\section*{Mean radical density between two plates that absorb a fraction of what hits them}

\textbf{Question.} I am modelling SiH$_3$ in a parallel-plate plasma deposition reactor with a gap of 25 mm at 0.5 mbar. The plasma makes radicals at a uniform rate $S$ per unit volume, and they diffuse to the plates with diffusivity $D$. If I set the density to zero at both plates, I get a mean density $SL^2/(12D)$ for a gap $L$. But a radical that hits a plate is lost only with probability $b$. What is the mean density then, and how does $b$ enter?

\textbf{Answer.} The mean density is
\begin{equation}
\bar n = S\left[\frac{L^2}{12D}+\frac{L(2-b)}{vb}\right],
\label{eq:result}
\end{equation}
where $v$ is the mean thermal speed of the radicals. Your zero-density condition gives the first term. The second is the density that must stand at the plates to drive the loss there. The derivation follows.

\subsection*{Premises}

\begin{itemize}
\item The state is steady, and the plates are at $x=\pm L/2$. Density varies along $x$ alone, and there is no gas flow along $x$.
\item The radicals are dilute in a background gas of uniform temperature $T$, and $D$ is uniform. Their flux along $+x$ is $J=-D\,dn/dx$.
\item The source $S$ is uniform, and radicals are lost at the plates alone.
\item Each radical that strikes either plate is lost with probability $b>0$, whatever its speed and angle. Loss means that it does not come back as the same radical, whether it joins the film or leaves as another molecule. Otherwise it returns to the gas.
\item At a plate, the velocity distribution is linear in the cosine of the angle between the velocity and the normal pointing into the plate.
\end{itemize}

\subsection*{Step 1: the flux into a plate}

Let $u$ be the speed of a radical and $\mu$ the cosine just defined, so that $\mu>0$ means motion towards the plate. By the last premise, the density per unit speed and per unit $\mu$ is
\begin{equation}
f(u,\mu)=F_0(u)+\mu F_1(u), \qquad -1\le\mu\le 1 .
\end{equation}
Integration over $\mu$ removes the odd term. The density $n_s$ at the plate and the mean speed $v$ therefore satisfy
\begin{equation}
n_s=2\int_0^\infty F_0\,du, \qquad n_s v=2\int_0^\infty uF_0\,du .
\end{equation}

The radicals that move towards the plate carry the flux
\begin{equation}
\Gamma_+=\int_0^\infty\! du\,u\int_0^1\! d\mu\,\mu\,(F_0+\mu F_1)
=\frac12\int_0^\infty uF_0\,du+\frac13\int_0^\infty uF_1\,du .
\end{equation}
Those that move away carry a flux of magnitude
\begin{equation}
\Gamma_-=\int_0^\infty\! du\,u\int_{-1}^0\! d\mu\,(-\mu)(F_0+\mu F_1)
=\frac12\int_0^\infty uF_0\,du-\frac13\int_0^\infty uF_1\,du .
\end{equation}
The net flux into the plate is $\Gamma=\Gamma_+-\Gamma_-=\frac23\int_0^\infty uF_1\,du$. Each one-way flux thus contains half of it:
\begin{equation}
\Gamma_\pm=\frac{n_s v}{4}\pm\frac{\Gamma}{2}.
\label{eq:oneway}
\end{equation}

The lost radicals are the fraction $b$ of those that arrive, so $\Gamma=b\,\Gamma_+$. With (\ref{eq:oneway}) this becomes
\begin{equation}
\Gamma=b\left(\frac{n_s v}{4}+\frac{\Gamma}{2}\right)
\quad\Longrightarrow\quad
\Gamma\left(1-\frac b2\right)=\frac{b\,n_s v}{4}.
\end{equation}
Solving for $\Gamma$ gives the boundary condition
\begin{equation}
\Gamma=k\,n_s, \qquad k=\frac{vb}{2(2-b)} .
\label{eq:bc}
\end{equation}
This is where the factor $2-b$ comes from: the arriving flux is $n_sv/4$ plus half the net flux, because the loss itself tilts the velocity distribution towards the plate.

The linear distribution also limits $b$. For $f$ to be nowhere negative, $|F_1|\le F_0$ must hold at each speed, and hence
\begin{equation}
\Gamma\le\frac23\int_0^\infty uF_0\,du=\frac{n_sv}{3}.
\end{equation}
With (\ref{eq:bc}) this requires $3b\le 2(2-b)$, or $b\le 4/5$. The premises therefore confine the result to $0<b\le 4/5$.

\subsection*{Step 2: the density profile}

In the steady state, the flux out of a thin slice exceeds the flux into it by what the source makes there, so $dJ/dx=S$. With $J=-D\,dn/dx$ and uniform $D$,
\begin{equation}
D\frac{d^2n}{dx^2}=-S .
\end{equation}
Two integrations give
\begin{equation}
n(x)=A+Bx-\frac{Sx^2}{2D}, \qquad J(x)=Sx-DB .
\end{equation}
The flux into the right plate is $J(L/2)$, and that into the left plate is $-J(-L/2)$. Condition (\ref{eq:bc}) at the two plates reads
\begin{align}
\frac{SL}{2}-DB&=k\left(A+\frac{BL}{2}-\frac{SL^2}{8D}\right),\\
\frac{SL}{2}+DB&=k\left(A-\frac{BL}{2}-\frac{SL^2}{8D}\right).
\end{align}
Subtracting the second line from the first gives $-2DB=kBL$, or $B(2D+kL)=0$. Since $D$, $k$ and $L$ are positive, $B=0$. Either line then gives
\begin{equation}
A=\frac{SL}{2k}+\frac{SL^2}{8D}.
\end{equation}
Inserting $k$ from (\ref{eq:bc}) yields the profile
\begin{equation}
n(x)=n_s+\frac{S}{2D}\left(\frac{L^2}{4}-x^2\right), \qquad
n_s=\frac{SL}{2k}=\frac{SL(2-b)}{vb}.
\label{eq:profile}
\end{equation}
It is the parabola that you found with zero density at the plates, raised everywhere by the same amount $n_s$.

\subsection*{Step 3: the mean}

The mean of $x^2$ over the gap is
\begin{equation}
\frac1L\int_{-L/2}^{L/2}x^2\,dx=\frac{L^2}{12}.
\end{equation}
Averaging (\ref{eq:profile}) therefore gives
\begin{equation}
\bar n=n_s+\frac{S}{2D}\left(\frac{L^2}{4}-\frac{L^2}{12}\right)
=\frac{SL(2-b)}{vb}+\frac{SL^2}{12D},
\end{equation}
which is (\ref{eq:result}).

\subsection*{Reading the two terms}

Each plate receives the flux $\Gamma=SL/2$, half of what the source makes per unit plate area. Define a resistance as a density difference divided by this flux. Then
\begin{equation}
\frac{\bar n-n_s}{\Gamma}=\frac{L}{6D}, \qquad
\frac{n_s}{\Gamma}=\frac1k=\frac{2(2-b)}{vb}, \qquad
\bar n=\frac{SL}{2}\left[\frac{L}{6D}+\frac{2(2-b)}{vb}\right].
\end{equation}
The diffusion and surface resistances add, as in a series circuit. The first is an effective one, referred to the mean density: the flux grows from zero at the midplane to $\Gamma$ at the plate.

The bracket in (\ref{eq:result}) is a time. The gap holds $\bar nL$ radicals per unit plate area and loses $SL$ of them per unit time, so $\bar n/S$ is the mean lifetime of a radical. The two terms are equal when $(2-b)/b=Lv/(12D)$, that is, at
\begin{equation}
b_*=\frac{24D}{Lv+12D}.
\label{eq:bstar}
\end{equation}
Since $(2-b)/b=2/b-1$ falls as $b$ rises, the surface term is the larger one for $b<b_*$ and the diffusion term for $b>b_*$.

\subsection*{Numbers for your gap}

Take $L=$ 25 mm and a pressure $p=$ 50 Pa, which is your 0.5 mbar. The other parameters are assumed, so the results belong to this model:
\begin{itemize}
\item an assumed gas temperature $T=$ 500 K;
\item an assumed loss probability $b=$ 0.3;
\item an assumed source $S=$ 1.0 × 10¹⁵ cm$^{-3}$ s$^{-1}$;
\item an assumed product $pD=$ 2.5 Pa m$^2$ s$^{-1}$ at this temperature, which gives $D=$ 500 cm$^2$ s$^{-1}$.
\end{itemize}

With atomic masses of 28.086 amu for Si and 1.008 amu for H, the radical has $m=$ 31.11 amu. For a Maxwellian isotropic part $F_0$, the mean speed is
\begin{equation}
v=\sqrt{\frac{8k_{\mathrm B}T}{\pi m}},
\end{equation}
where $k_{\mathrm B}$ is the Boltzmann constant. This comes to 583 m/s.

The diffusion term $L^2/(12D)$ is 1.04 ms, and the surface term $L(2-b)/(vb)$ is 0.243 ms. Their sum, the mean lifetime, is 1.28 ms. Multiplication by $S$ gives

\begin{center}
$\bar n=$ 1.28 × 10¹² cm$^{-3}$.
\end{center}

The density at the plates is $n_s=$ 2.43 × 10¹¹ cm$^{-3}$, and at the midplane it is 1.81 × 10¹² cm$^{-3}$. Even the midplane value is below one thousandth of the total gas density $p/(k_{\mathrm B}T)$, in keeping with the premise of dilute radicals.

Equation (\ref{eq:bstar}) gives $b_*=$ 0.0790. The assumed $b$ lies above it, so diffusion supplies the larger part of the lifetime in this model. Setting the density to zero at the plates would leave out the surface term, which is 18.9 percent of the mean density here.

The loss probability $b$ is varied in the plot up to its limit of 4/5, with $L=$ 25 mm, $p=$ 50 Pa, $T=$ 500 K and $pD=$ 2.5 Pa m$^2$ s$^{-1}$ held fixed. The curves show the mean lifetime $\bar n/S$ and its two terms, which cross at $b_*$. Well below $b_*$ the lifetime follows the falling surface term, and well above it the lifetime levels off towards the diffusion term, which is the zero-density result.

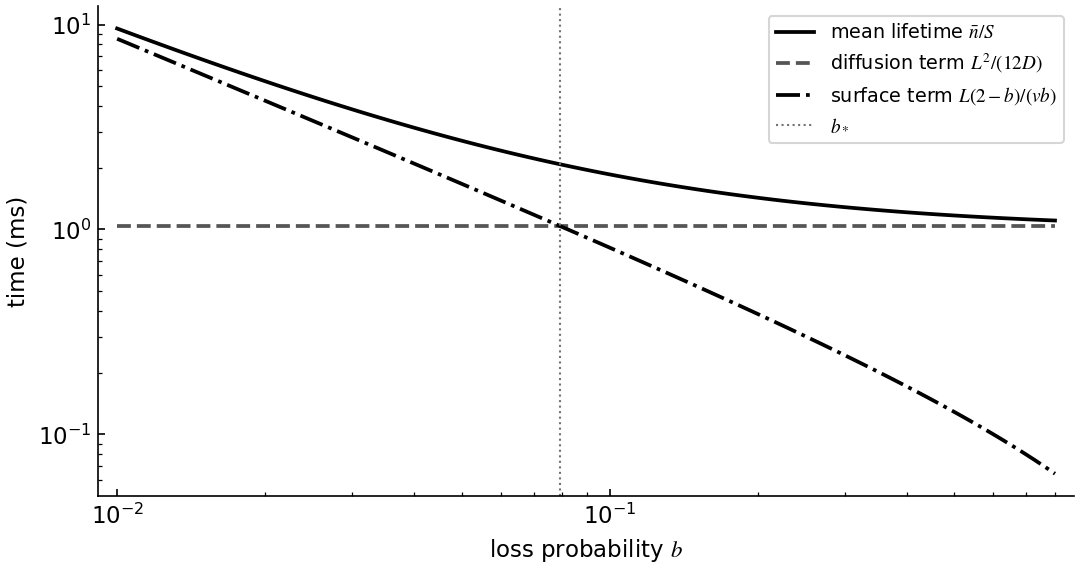

